# Gauge-consistent two-level truncation of the Rabi Hamiltonian

## Problem and conventions

A carrier of charge $q$ and constant effective mass $m$ moves along the growth direction $x$ of an infinite square well, $|x|<L/2$, with Hamiltonian $H_0=p^2/2m+V(x)$. It couples to one lossless cavity mode of frequency $\omega_c$, with $[a,a^\dagger]=1$. The vector potential points along $x$ and is uniform across the well (dipole approximation), so the in-plane motion separates and is dropped. In SI units, with a real amplitude $A_0$ and without the zero-point energy of the mode, the Coulomb-gauge Hamiltonian is

$$H=\frac{(p-qA)^2}{2m}+V(x)+\hbar\omega_c\,a^\dagger a,\qquad A=A_0X,\qquad X=a+a^\dagger. \tag{1}$$

The levels lie $E_n=n^2\pi^2\hbar^2/2mL^2$ above the bottom of the well, and $\omega_{kn}=(E_k-E_n)/\hbar$. The intersubband transition joins $\psi_1=\sqrt{2/L}\,\cos(\pi x/L)$ and $\psi_2=\sqrt{2/L}\,\sin(2\pi x/L)$. Its frequency and position matrix element are

$$\omega_0=\omega_{21}=\frac{3\pi^2\hbar}{2mL^2},\qquad d=\int_{-L/2}^{L/2}\psi_2\,x\,\psi_1\,dx=\frac{16L}{9\pi^2}.$$

By parity $x_{kn}$ vanishes for even $k+n$. For odd $k+n$ the same integration gives

$$|x_{kn}|=\frac{8knL}{\pi^2(k^2-n^2)^2}. \tag{2}$$

Let $P$ project on the two lowest levels, and define

$$\sigma_z=|2\rangle\langle2|-|1\rangle\langle1|,\quad \sigma_x=|1\rangle\langle2|+|2\rangle\langle1|,\quad \sigma_y=i\big(|1\rangle\langle2|-|2\rangle\langle1|\big).$$

From here on the zero of energy lies midway between these levels, so that $PH_0P=\hbar\omega_0\sigma_z/2$ and $PxP=d\sigma_x$. The coupling parameter, a phase operator and the oscillator strength of the transition are

$$\eta=\frac{qA_0d}{\hbar},\qquad \varphi=\frac{2qAd}{\hbar}=2\eta X,\qquad f=\frac{2m\omega_0d^2}{\hbar}=\frac{256}{27\pi^2}.$$

Numerically $f$ = 0.961, which is less than one.

**To be shown.**

**(a)** The gauge-consistent two-level Hamiltonian in the Coulomb gauge is

$$H_C=\hbar\omega_c\,a^\dagger a+\frac{\hbar\omega_0}{2}\Big\{\sigma_z\cos\big[2\eta(a+a^\dagger)\big]+\sigma_y\sin\big[2\eta(a+a^\dagger)\big]\Big\}. \tag{3}$$

**(b)** It has the same spectrum as the dipole-gauge Rabi Hamiltonian with coupling $g=\eta\omega_c$, including the constant $\eta^2\hbar\omega_c$:

$$H_D=\hbar\omega_c\,a^\dagger a+\frac{\hbar\omega_0}{2}\sigma_z+i\hbar g\,\sigma_x(a^\dagger-a)+\eta^2\hbar\omega_c. \tag{4}$$

The change of phase $a=i\tilde a$ turns the interaction into $\hbar g\,\sigma_x(\tilde a+\tilde a^\dagger)$, and the constant drops out of all transition frequencies.

**(c)** The projected $p\cdot A+A^2$ model, $H_P=PHP$, agrees with $H_C$ through first order in $\eta$ and differs from it at second order.

## Route 1: unitary transformation of the truncated atom

### Step 1. Minimal coupling as a unitary transformation

Put $S=\exp(iqxA/\hbar)$. The operator $A$ commutes with $x$ and $p$, and $[x,p]=i\hbar$, so $SpS^\dagger=p-qA$ and $SV(x)S^\dagger=V(x)$. Hamiltonian (1) is therefore

$$H=SH_0S^\dagger+\hbar\omega_c\,a^\dagger a.$$

In this form the atom enters through two operators, $H_0$ and $x$. The truncation rule of this route is to replace them by $PH_0P$ and $PxP$ before the exponential is formed. Then $S$ becomes

$$U=\exp\big[i\eta\sigma_x(a+a^\dagger)\big]=\cos\frac{\varphi}{2}+i\sigma_x\sin\frac{\varphi}{2},$$

where $\sigma_x^2=1$ was used to sum the series. The generator is Hermitian, so $U$ is unitary within the truncated space, and the truncated Hamiltonian is

$$H_C=U\,\frac{\hbar\omega_0}{2}\sigma_z\,U^\dagger+\hbar\omega_c\,a^\dagger a. \tag{5}$$

### Step 2. The rotation

The phase $\varphi$ commutes with the Pauli matrices, and $\sigma_x$ anticommutes with $\sigma_z$. Hence $U\sigma_z=\sigma_zU^\dagger$, and with $\sigma_z\sigma_x=i\sigma_y$,

$$U\sigma_zU^\dagger=\sigma_z(U^\dagger)^2=\sigma_z(\cos\varphi-i\sigma_x\sin\varphi)=\sigma_z\cos\varphi+\sigma_y\sin\varphi.$$

Inserting this in (5) gives (3), which proves (a).

### Step 3. The spectrum

In the commutator expansion of $U^\dagger aU$, the first commutator is $[-i\eta\sigma_xX,a]=i\eta\sigma_x$. It commutes with the generator, so the series ends there:

$$U^\dagger aU=a+i\eta\sigma_x,\qquad U^\dagger a^\dagger U=a^\dagger-i\eta\sigma_x.$$

The product of these is

$$U^\dagger a^\dagger a\,U=a^\dagger a+i\eta\sigma_x(a^\dagger-a)+\eta^2.$$

The same transformation restores the first term of (5) to $\hbar\omega_0\sigma_z/2$. Thus $U^\dagger H_CU=H_D$ with $g=\eta\omega_c$. Unitarily equivalent operators have the same spectrum, which proves (b).

### Step 4. The projected model

Matrix elements of $[H_0,x]=-i\hbar p/m$ give

$$p_{kn}=im\,\omega_{kn}x_{kn}, \tag{6}$$

so $PpP=-m\omega_0d\,\sigma_y$. The term $-qAp/m$ then projects to $\hbar\omega_0\eta X\sigma_y$. The term $q^2A^2/2m$ equals $\hbar\omega_0\eta^2X^2/f$ and is unchanged by the projection. Therefore

$$H_P=\hbar\omega_c\,a^\dagger a+\frac{\hbar\omega_0}{2}\sigma_z+\hbar\omega_0\,\eta X\sigma_y+\frac{\hbar\omega_0}{f}\,\eta^2X^2.$$

Expanding the cosine and sine in (3) gives instead

$$H_C=\hbar\omega_c\,a^\dagger a+\frac{\hbar\omega_0}{2}\sigma_z+\hbar\omega_0\,\eta X\sigma_y-\hbar\omega_0\,\eta^2X^2\sigma_z+O(\eta^3).$$

The terms of order zero and one coincide, and

$$H_P-H_C=\hbar\omega_0\,\eta^2X^2\Big(\frac1f+\sigma_z\Big)+O(\eta^3)=\frac{q^2A^2}{2m}\,(1+f\sigma_z)+O(\eta^3). \tag{7}$$

This proves (c).

### Step 5. The part played by remote levels

At fixed $n$ and large $k$, the elements (2) fall as $k^{-3}$. The factor $\omega_{kn}$ in (6) grows as $k^2$, so the momentum elements fall as $k^{-1}$ and give more weight to remote levels.

First treat $A$ as a constant number. Second-order perturbation theory in the full well shifts level $n$ by

$$\frac{q^2A^2}{2m}-\frac{q^2A^2}{m^2}\sum_{k\ne n}\frac{|p_{kn}|^2}{\hbar\omega_{kn}}=\frac{q^2A^2}{2m}\Big(1-\sum_{k\neq n}f_{kn}\Big),\qquad f_{kn}=\frac{2m\omega_{kn}|x_{kn}|^2}{\hbar}.$$

The Thomas–Reiche–Kuhn sum rule, $\sum_kf_{kn}=1$, makes this shift vanish. Inside the doublet $f_{21}=f$ and $f_{12}=-f$. The levels $k\ge3$ therefore carry the strength $1-f$ = 0.0393 for $n=1$ and $1+f$ = 1.96 for $n=2$.

Their contribution to the shift is $-(q^2A^2/2m)(1+f\sigma_z)$, the negative of (7). So $H_P$ keeps the whole $A^2$ term but discards the $p\cdot A$ transitions to remote levels that enter its cancellation. The second-order term of $H_C$ contains their static contribution.

Now restore the quantum field and take level $n=1$ or $2$ with no photon. Let $\omega_0$ not be an integer multiple of $\omega_c$, so that both states are non-degenerate. Define $\delta_n^P$ and $\delta_n^C$ as the energy of the state under (1) minus its energy under $H_P$ or $H_C$, at order $\eta^2$.

The processes missing from $H_P$ pass through a level $k\ge3$ with one photon, which gives

$$\delta_n^P=-\hbar\eta^2\sum_{k\ge3}\frac{|x_{kn}|^2}{d^2}\,\frac{\omega_{kn}^2}{\omega_{kn}+\omega_c}. \tag{8}$$

The vacuum has $\langle X^2\rangle=1$, so by the sum rule the expectation value of (7) is $\hbar\eta^2\sum_{k\ge3}\omega_{kn}|x_{kn}|^2/d^2$. Adding it to (8) gives

$$\delta_n^C=\hbar\eta^2\sum_{k\ge3}\frac{|x_{kn}|^2}{d^2}\,\frac{\omega_c\,\omega_{kn}}{\omega_{kn}+\omega_c}. \tag{9}$$

Each term of (8) is $\omega_{kn}/\omega_c$ times the corresponding term of (9) in magnitude. The smallest frequency in these sums is $\omega_{32}=5\omega_0/3$, so $|\delta_n^C|<|\delta_n^P|$ whenever $\omega_c<5\omega_0/3$.

## Route 2: local gauge invariance on two sites

### Step 1. The doublet as a hopping model

The eigenvectors of $PxP$ are

$$|\pm\rangle=\frac{|1\rangle\pm|2\rangle}{\sqrt2},$$

with eigenvalues $\pm d$. Regard them as two sites at $x=\pm d$. Multiplying out gives $|+\rangle\langle-|=(-\sigma_z+i\sigma_y)/2$, so the bare doublet is

$$\frac{\hbar\omega_0}{2}\sigma_z=t_0\big(|+\rangle\langle-|+|-\rangle\langle+|\big),\qquad t_0=-\frac{\hbar\omega_0}{2}.$$

In a classical vector potential $A(x)$, take the matter Hamiltonian to be a general Hermitian matrix whose entries depend on the instantaneous potential:

$$h[A]=\epsilon_+[A]\,|+\rangle\langle+|+\epsilon_-[A]\,|-\rangle\langle-|+t[A]\,|+\rangle\langle-|+t[A]^*\,|-\rangle\langle+|.$$

At zero potential $\epsilon_\pm[0]=0$ and $t[0]=t_0$.

### Step 2. Gauge covariance fixes the entries

A time-independent gauge transformation sends $A\to A+\partial_x\chi$ and multiplies a wave function by $e^{iq\chi(x)/\hbar}$. On the two sites, let it multiply the amplitudes $c_\pm$ by $e^{iq\chi(\pm d)/\hbar}$. Require the energy

$$\epsilon_+|c_+|^2+\epsilon_-|c_-|^2+t\,c_+^*c_-+t^*c_-^*c_+$$

to be unchanged for every choice of $c_\pm$. The product $c_+^*c_-$ acquires the factor $e^{-iq[\chi(d)-\chi(-d)]/\hbar}$, while $|c_\pm|^2$ are unchanged. The requirement is therefore

$$\epsilon_\pm[A+\partial_x\chi]=\epsilon_\pm[A],\qquad t[A+\partial_x\chi]=t[A]\,e^{iq[\chi(d)-\chi(-d)]/\hbar}.$$

On a line, any potential $A(x)$ is reached from zero by choosing $\chi(x)=\int_0^xA(x')\,dx'$. The entries are thus determined:

$$\epsilon_\pm[A]=0,\qquad t[A]=t_0\exp\Big(\frac{iq}{\hbar}\int_{-d}^{d}A\,dx\Big).$$

For a uniform potential this Peierls phase is $2qAd/\hbar=\varphi$.

### Step 3. Quantising the field

Substitute the operator $A=A_0X$ and add the energy of the mode. The phase is a function of one Hermitian operator, so no ordering has to be chosen:

$$H_C=\hbar\omega_c\,a^\dagger a-\frac{\hbar\omega_0}{2}\Big(e^{i\varphi}|+\rangle\langle-|+e^{-i\varphi}|-\rangle\langle+|\Big). \tag{10}$$

In terms of Pauli matrices the bracket is

$$\tfrac12e^{i\varphi}(-\sigma_z+i\sigma_y)+\tfrac12e^{-i\varphi}(-\sigma_z-i\sigma_y)=-\sigma_z\cos\varphi-\sigma_y\sin\varphi.$$

With $\varphi=2\eta X$, equation (10) is (3), which proves (a).

### Step 4. The spectrum from the wave equations

Introduce the quadratures $Q=(a+a^\dagger)/\sqrt2$ and $Y=i(a^\dagger-a)/\sqrt2$, which obey $[Q,Y]=i$. In the representation where $Y$ is multiplication by $y$,

$$Q=i\partial_y,\qquad a^\dagger a=\tfrac12\big(y^2-\partial_y^2-1\big).$$

With $b=\sqrt2\,\eta$ the phase is $\varphi=2bQ$. Hence $e^{\pm i\varphi}=e^{\mp2b\partial_y}$ translates the argument of a function from $y$ to $y\mp2b$.

Write a state as $u_+(y)|+\rangle+u_-(y)|-\rangle$. The eigenvalue problem of (10) becomes the pair of equations

$$\frac{\hbar\omega_c}{2}\big(y^2-\partial_y^2-1\big)u_\pm(y)-\frac{\hbar\omega_0}{2}\,u_\mp(y\mp2b)=E\,u_\pm(y).$$

Define $v_\pm(y)=u_\pm(y\pm b)$, and evaluate the upper equation at $y+b$ and the lower one at $y-b$. The hopping terms become $u_\mp(y\mp b)=v_\mp(y)$, so both equations are now local in $y$:

$$\frac{\hbar\omega_c}{2}\big[(y\pm b)^2-\partial_y^2-1\big]v_\pm(y)-\frac{\hbar\omega_0}{2}\,v_\mp(y)=E\,v_\pm(y).$$

The sign $\pm$ is the eigenvalue of $\sigma_x$, and the hopping term is $\hbar\omega_0\sigma_z/2$. Expanding the square shows that $v$ is an eigenfunction of

$$\hbar\omega_c\Big(a^\dagger a+b\,\sigma_xY+\frac{b^2}{2}\Big)+\frac{\hbar\omega_0}{2}\sigma_z.$$

Since $bY=i\eta(a^\dagger-a)$ and $b^2/2=\eta^2$, this operator is (4). The map from $u_\pm$ to $v_\pm$ is invertible and preserves the norm. The two problems therefore have the same eigenvalues with the same multiplicities, which proves (b).

### Step 5. The projected model on two sites

Direct integration gives

$$p_{21}=-i\hbar\int_{-L/2}^{L/2}\psi_2\,\psi_1'\,dx=\frac{8i\hbar}{3L}=im\omega_0d.$$

It follows that $\langle+|p|-\rangle=im\omega_0d$ and $\langle\pm|p|\pm\rangle=0$. The matter part of $H_P$ thus has the entries

$$t_P=t_0\,(1+i\varphi),\qquad \epsilon_{P,\pm}=\frac{q^2A^2}{2m}=\frac{\hbar\omega_0\,\varphi^2}{4f}.$$

The projection replaces $e^{i\varphi}$ by its first two Taylor terms and adds a site energy of second order. It agrees with (10) through first order in $\eta$ and not at second order, which proves (c).

For a constant classical $A$, the level splitting of the projected model is $2|t_P|=\hbar\omega_0\sqrt{1+\varphi^2}$. Such a potential is a pure gauge, so this dependence on $\varphi$ violates gauge invariance. The splitting from (10) is $2|t_0e^{i\varphi}|=\hbar\omega_0$ for every $\varphi$.

At each real value of $\varphi$, the difference $H_P-H_C$ is a two-by-two matrix with eigenvalues

$$\frac{\hbar\omega_0}{2}\Big(\frac{\varphi^2}{2f}\pm\big|1+i\varphi-e^{i\varphi}\big|\Big).$$

For small $\varphi$ they reduce to $\hbar\omega_0\varphi^2(1/f\pm1)/4$, in agreement with (7). Taylor's theorem gives $|1+i\varphi-e^{i\varphi}|\le\varphi^2/2$, and $f<1$, so neither eigenvalue is negative. By the min–max principle, no eigenvalue of $H_P$ lies below the corresponding eigenvalue of $H_C$.

## Numerical check

Take a model well with the assumed parameters $m/m_e$ = 0.07, $L$ = 10 nm, $\omega_c/\omega_0$ = 0.4 and $\eta$ = 0.3, where $m_e$ is the electron mass. Then $\hbar\omega_0$ = 161 meV, $d$ = 1.80 nm and $\hbar g$ = 19.3 meV. Diagonalising each Hamiltonian separately in the lowest 16 photon-number states gives the following four lowest eigenvalues, in meV.

| Hamiltonian | First | Second | Third | Fourth |
|---|---|---|---|---|
| $H_C$ | −76.5 | −17.3 | 42.5 | 89.8 |
| $H_D$ | −76.5 | −17.3 | 42.5 | 89.8 |
| $H_P$ | −75.0 | −8.02 | 66.3 | 107 |

The first two rows coincide, and each entry of the third lies above them. At this frequency ratio, the second-order errors (8) and (9) for the upper level of the model are $\delta_2^P$ = −1.66 and $\delta_2^C$ = 0.381, in units of $\eta^2\hbar\omega_0$.

Compared with the common spectrum of $H_C$ and $H_D$, the levels of the projected model $H_P$ lie too high, as the plot of the three lowest eigenvalues against $\eta$ shows for $\omega_c/\omega_0$ = 0.4 and $\hbar\omega_0$ = 161 meV. The two sets coincide at $\eta=0$ and separate at second order in $\eta$, in agreement with (7). At the coupling used in the table, the lowest level is off by only 1.5 meV, whereas the third is already off by 24 meV.

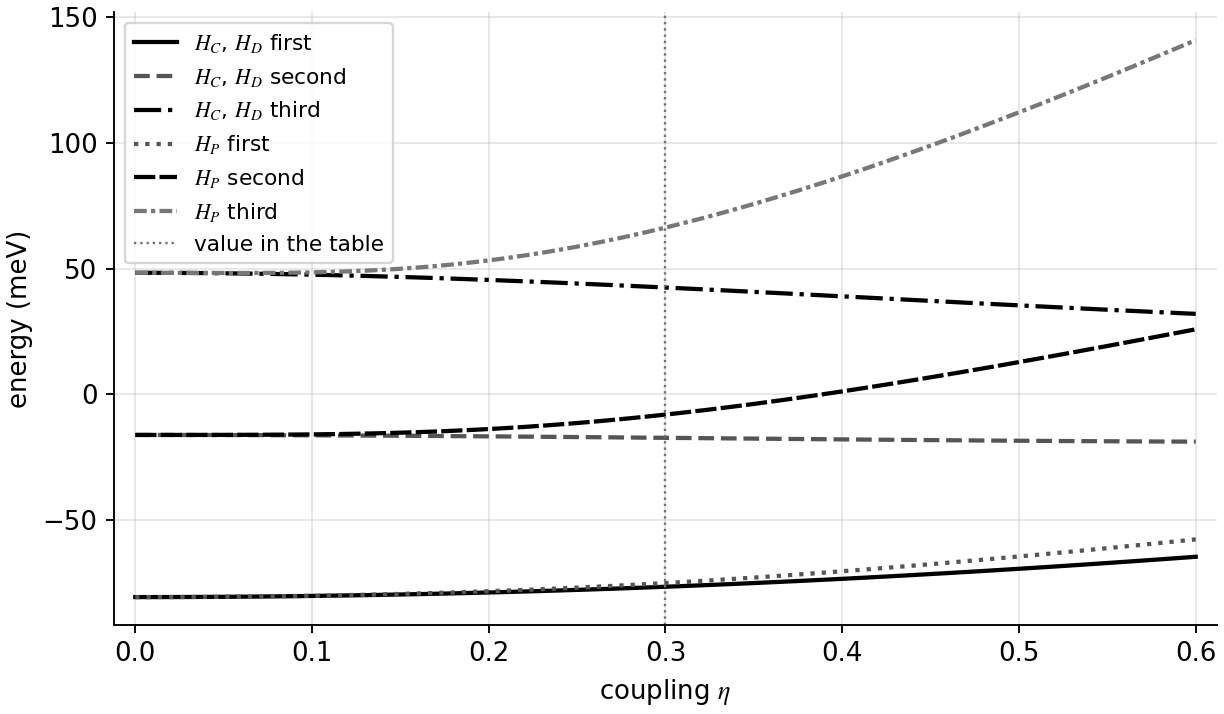

## What each route assumes

**Both routes** take one carrier, one lossless mode and a vector potential uniform across the well. Both use the parity of the well, which removes the diagonal elements of $PxP$. Neither expands in $\eta$ or drops counter-rotating terms to obtain (a) and (b), so these hold for every $\eta$ and every $\omega_c/\omega_0$ as statements about the two-level models. When $\omega_0$ is not an integer multiple of $\omega_c$, the energies of the two lowest well levels with no photon under the full Hamiltonian (1) differ from those under $H_C$ by (9) at order $\eta^2$.

**Route 1** assumes the following.

1. The potential is a function of $x$, so that it commutes with $S$ and minimal coupling is a unitary transformation of $H_0$.
2. The truncation replaces $H_0$ by $PH_0P$, and $x$ by $PxP$ inside the exponential $S$. This differs from projecting the full dipole-gauge Hamiltonian $S^\dagger HS$, which would give $\eta^2\hbar\omega_c\,Px^2P/d^2$ in place of the constant in (4). From $\langle n|x^2|n\rangle=L^2[1/12-1/(2\pi^2n^2)]$, the diagonal entries of $Px^2P/d^2$ are 1.01 and 2.18, whereas $(PxP)^2/d^2$ is the identity.
3. The account of remote levels uses the complete set of well states, through the sum rule, and non-degenerate perturbation theory to second order.

**Route 2** uses no level outside the doublet and assumes the following.

1. The eigenvectors of $PxP$ act as point sites, on which a gauge function enters through its values at $\pm d$.
2. The matter Hamiltonian is gauge covariant and reduces to the bare doublet at $A=0$.
3. Its entries depend on the instantaneous vector potential and not on its time derivatives.
4. The field is quantised by substituting $A_0(a+a^\dagger)$ for $A$ and adding the free mode energy.

In the site basis, the operator $U$ of Route 1 is diagonal with entries $e^{\pm i\varphi/2}$. These are the phases $e^{iq\chi(\pm d)/\hbar}$ of Route 2 for $\chi=Ax$, so the truncation rule of the first route and the site premise of the second select the same Hamiltonian (3).